QUESTION

Sign and size of the reset feedthrough on a floating diffusion with the dual-gain capacitor connected

My pixel has an n-type floating diffusion that an n-channel reset transistor ties to a reset supply. A dual-gain capacitor of 20 fF is connected to the node while it is reset. When the reset gate goes low, the node should shift by

ΔV = −(Cov·ΔVG + f·Qch)/C

where Cov is the overlap capacitance from reset gate to node, ΔVG the gate swing, Qch the channel charge and f the fraction of it that ends up on the node.

Three things are unclear to me. Does C include Cov? Why does the full swing ΔVG appear, although the transistor still holds the node during the first part of the edge? And what sets f? A derivation from the start, with one worked number, would help.

ANSWER

In short: C is the total node capacitance and includes Cov. The full swing belongs in the formula if f counts the net charge that crosses from the channel into the node during the whole edge. That net charge includes whatever the reset supply sends through the channel while it still conducts. With f defined this way, the formula is charge conservation. A model of the channel then gives f as a function of the edge speed.

1. Premises and signs

V is the potential of the node, V₀ that of the reset supply, and VG that of the reset gate. The gate falls from VH to VL, so ΔVG = VH − VL is positive. Qch is also positive: the mobile electrons in the channel before the edge carry the charge −Qch. The elementary charge is e > 0.

(a) Before the edge the node has settled to V₀, so the whole channel is at V₀.

(b) The dual-gain switch conducts throughout, with its gate at a fixed potential. The diffusion, the connected plate of the capacitor and the channel of this switch share one potential. Together they are "the node".

(c) All capacitances are constant, and all electrodes other than the reset gate stay at fixed potentials.

(d) During the edge, charge reaches or leaves the node through the reset channel alone. Photocurrent, leakage and charge transfer from the photodiode are set to zero.

(e) Thermal noise is left out, so ΔV is the deterministic shift.

2. The charge balance

Let Ck be the capacitance between the node and electrode k, which sits at potential Vk. Up to a constant, the charge on the node is

Q = Cov·(V − VG) + Σk Ck·(V − Vk).

Over the complete edge, V changes by ΔV, VG changes by −ΔVG, and each Vk stays put. Hence

Q(after) − Q(before) = Cov·(ΔV + ΔVG) + Σk Ck·ΔV
= C·ΔV + Cov·ΔVG,

with C = Cov + Σk Ck.

This answers the first question: Cov belongs to C because the node's own movement also changes the voltage across the overlap.

Now define f by the statement that the net charge passing from the channel into the node during the edge is −f·Qch. By premise (d) this equals the change of Q:

C·ΔV + Cov·ΔVG = −f·Qch.

Solving for the shift gives

ΔV = −(Cov·ΔVG + f·Qch)/C.   (1)

The first term is the capacitive pull of the falling gate. The second is the charge of the electrons received. For positive f both lower the node.

Equation (1) contains no assumption about the speed of the edge. The speed is hidden in f, which the next sections calculate.

3. The current at the node end of the channel

Five further premises describe the reset transistor.

(f) The gate falls linearly: dVG/dt = −U, with U > 0.

(g) The threshold voltage VT is taken at the channel potential V₀. The overdrive is s = VG − V₀ − VT. It starts at S = VH − V₀ − VT > 0 and reaches zero before the gate reaches VL.

(h) While s > 0, the mobile charge is −Cch·s, spread uniformly over the channel length L. Cch is the gate-to-channel capacitance. The dependence of this charge on the node's own shift is left out. For s ≤ 0 the channel is empty and carries no current. In particular, Qch = Cch·S.

(i) The released electrons leave through the two ends of the channel, none through the substrate.

(j) The channel current follows the local potential gradient with constant mobility μ.

Let x run from the supply end (x = 0) to the node end (x = L), and let J(x) be the conventional current in the +x direction. The charge per length is −Cch·s/L. Since ds/dt = −U, it changes at the rate +Cch·U/L. Continuity then requires

dJ/dx = −Cch·U/L,

so J(x) = J(0) − Cch·U·x/L.

Write v = V − V₀ for the node's shift so far. The channel potential φ goes from V₀ at x = 0 to V₀ + v at x = L. By premise (j),

J = −μ·(Cch·s/L)·dφ/dx.

Integrating both expressions for J over the channel and equating them gives

J(0)·L − Cch·U·L/2 = −μ·Cch·s·v/L.

With β = μ·Cch/L², this yields J(0) = Cch·U/2 − β·s·v. At the node end,

J(L) = −Cch·U/2 − β·s·v.   (2)

The first term says that half of the released electrons go to the node. The second is conduction between supply and node. When v is negative this term is positive: the supply pulls the node back up.

4. The shift while the transistor conducts

The node charge changes at the rate J(L). From the expression for Q in section 2, dQ/dt = C·dv/dt + Cov·U. Therefore

C·dv/dt = −(Cov + Cch/2)·U − β·s·v.   (3)

Use s as the variable instead of time, with dv/dt = −U·dv/ds, and abbreviate

A = Cov + Cch/2,   a = β/(C·U).

Dividing (3) by −C·U gives

dv/ds = a·s·v + A/C,   with v = 0 at s = S.   (4)

Multiply by exp(−a·s²/2). The terms with v combine into one derivative:

d/ds [v·exp(−a·s²/2)] = (A/C)·exp(−a·s²/2).

Integrate from s = 0 to s = S. The bracket vanishes at S and equals v(0) at zero overdrive, so

v(0) = −(A/C)·∫₀^S exp(−a·s²/2) ds.

Substituting s = S·y turns this into

v(0) = −η·A·S/C,   (5)

with

η = ∫₀¹ exp(−z²·y²) dy = √π·erf(z)/(2z),
z² = a·S²/2 = β·S²/(2·C·U).

The number η lies between 0 and 1. It is the part of the disturbance that survives the supply's pull during the conducting phase.

5. The rest of the swing, and the value of f

At s = 0 the gate has fallen by S. It still has ΔVG − S to go. The channel is now empty, so the node charge is constant, and the balance for this phase reads

C·(further shift) + Cov·(ΔVG − S) = 0.

Adding this further shift to (5) gives

ΔV = −[η·(Cov + Cch/2)·S + Cov·(ΔVG − S)]/C.   (6)

Setting (6) equal to (1), with Qch = Cch·S, gives

f·Cch·S = η·(Cov + Cch/2)·S − Cov·S,

and hence

f = η/2 − (1 − η)·Cov/Cch.   (7)

The current itself gives the same value. By definition, f·Qch is the time integral of −J(L). With dt = −ds/U and equation (2),

f·Qch = ∫₀^S (Cch/2 + β·s·v/U) ds.

Equation (4) multiplied by C says β·s·v/U = C·dv/ds − A. The integral is therefore

Cch·S/2 − C·v(0) − A·S = η·A·S − Cov·S,

in agreement with (7).

This settles the second question. The supply does cancel part of the overlap coupling during the first part of the edge, and it does so by sending charge through the channel. That charge is counted in f. Shortening ΔVG as well would count the cancellation twice.

6. Fast and slow edges

Because 1 − z²y² ≤ exp(−z²y²) ≤ 1, integration over y gives

1 − z²/3 ≤ η ≤ 1.

Fast edge, z → 0: η → 1 and f → 1/2, so

ΔV → −(Cov·ΔVG + Qch/2)/C.

The supply has no time to correct the node, and the channel charge splits evenly.

Slow edge, z → ∞: since erf(z) ≤ 1, η ≤ √π/(2z) → 0. Then f → −Cov/Cch, and

ΔV → −Cov·(ΔVG − S)/C = −Cov·(V₀ + VT − VL)/C.

Here f is negative: the supply has removed the released electrons from the node's account and has also compensated the overlap coupling down to threshold. What remains is the coupling after turn-off.

Between these limits f·Qch ≥ −Cov·S. The sum Cov·ΔVG + f·Qch is then at least Cov·(ΔVG − S), which is positive by premise (g). So the node shifts downward at every edge speed in this model.

The meaning of z² follows from writing it as

z² = (1/2)·(S/U)/(C/(β·S)).

It is half the ratio of the conducting time S/U to the initial settling time C/(β·S) of the node.

7. What the dual-gain capacitor changes

Connecting the capacitor raises C and leaves β, S and U as they are. This has two effects.

First, z falls. The integrand exp(−z²y²) then rises for every y > 0, so η rises, and by (7) f rises too. The larger node is corrected less by the supply, and more net negative charge stays on it.

Second, the voltage shift still shrinks. In (6) the capacitance enters through 1/C and through η/C = √π·erf(z)/(2·z·C). As C grows, erf(z) falls, while z·C grows as √C. Both η/C and 1/C therefore fall, and so does the magnitude of ΔV.

For the pixel's signal range it helps to express the shift in electrons. One electron collected on the node changes V by −e/C, so the feedthrough equals

N = C·|ΔV|/e = (Cov·ΔVG + f·Qch)/e   (8)

electrons. If the readout accepts node potentials down to Vmin, the node can take C·(V₀ + ΔV − Vmin)/e signal electrons after reset. That is N fewer than without feedthrough.

The shift does not enter the difference between two samples if both are taken after the edge with the same C and the same gate levels. The first sample starts from V₀ + ΔV, the second from V₀ + ΔV − e·n/C for n signal electrons, and their difference is e·n/C.

8. Numerical illustration

The dual-gain capacitor has 20 fF. The operating conditions are VH = 3.6 V, VL = 0 V, V₀ = 2.5 V, and a linear gate edge lasting 1 ns. The remaining parameters are assumed for a model pixel:

– rest of the node capacitance, including Cov and the conducting dual-gain switch: 2 fF
– overlap capacitance Cov: 0.1 fF
– gate-to-channel capacitance Cch: 0.7 fF
– threshold voltage VT at channel potential V₀: 0.7 V
– channel length L: 0.4 µm
– electron mobility μ in the channel: 400 cm²/(V·s)

Step 1, the node. C = 22 fF, and one electron changes the node potential by 7.28 µV in magnitude.

Step 2, the gate. ΔVG = 3.60 V, U = 3.60 V/ns and S = 0.400 V.

Step 3, the channel charge. Qch = Cch·S = 0.280 fC, which is 1750 electrons.

Step 4, the edge speed. β = μ·Cch/L² = 175 µA/V². This gives z² = 0.177 and η = 0.944.

Step 5, the net fraction. Equation (7) gives f = 0.464, below the fast-edge value of 1/2.

As the gate edge becomes slower, f falls from near 1/2 through zero towards −Cov/Cch, and with the dual-gain capacitor connected this fall comes at longer edges. The curves show equation (7) against the edge duration for C = 22 fF and, with the dual-gain capacitance set to zero, for C = 2 fF. The gate levels, V₀ and the transistor parameters are held at the values listed above.

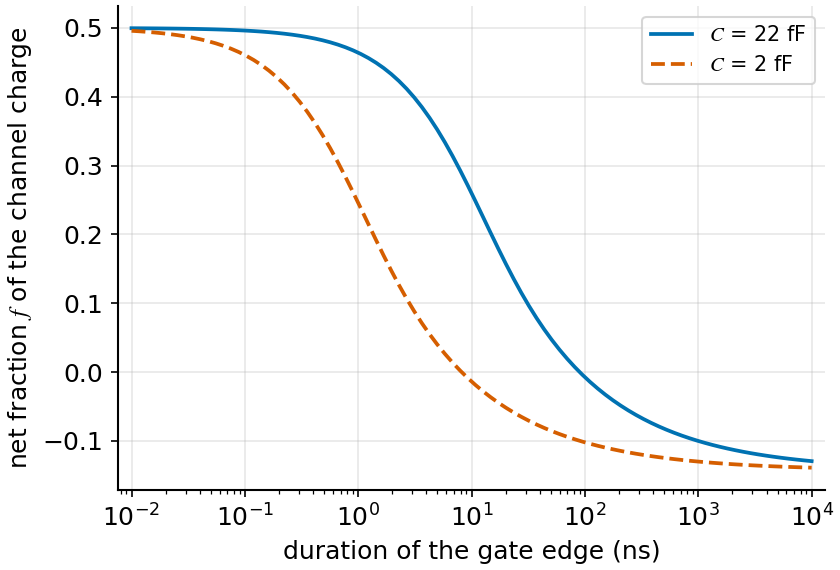

Step 6, the two charges. The overlap term is Cov·ΔVG = 0.360 fC, and the channel term is f·Qch = 0.130 fC.

Step 7, the shift. Equation (1) gives

ΔV = −(0.360 fC + 0.130 fC)/(22 fF) = −22.3 mV.

By (8) this corresponds to N = 3060 electrons. The fast-edge formula with f = 1/2 would give −22.7 mV. In this model pixel, the node therefore stands at V₀ + ΔV = 2.478 V after the reset edge instead of 2.5 V.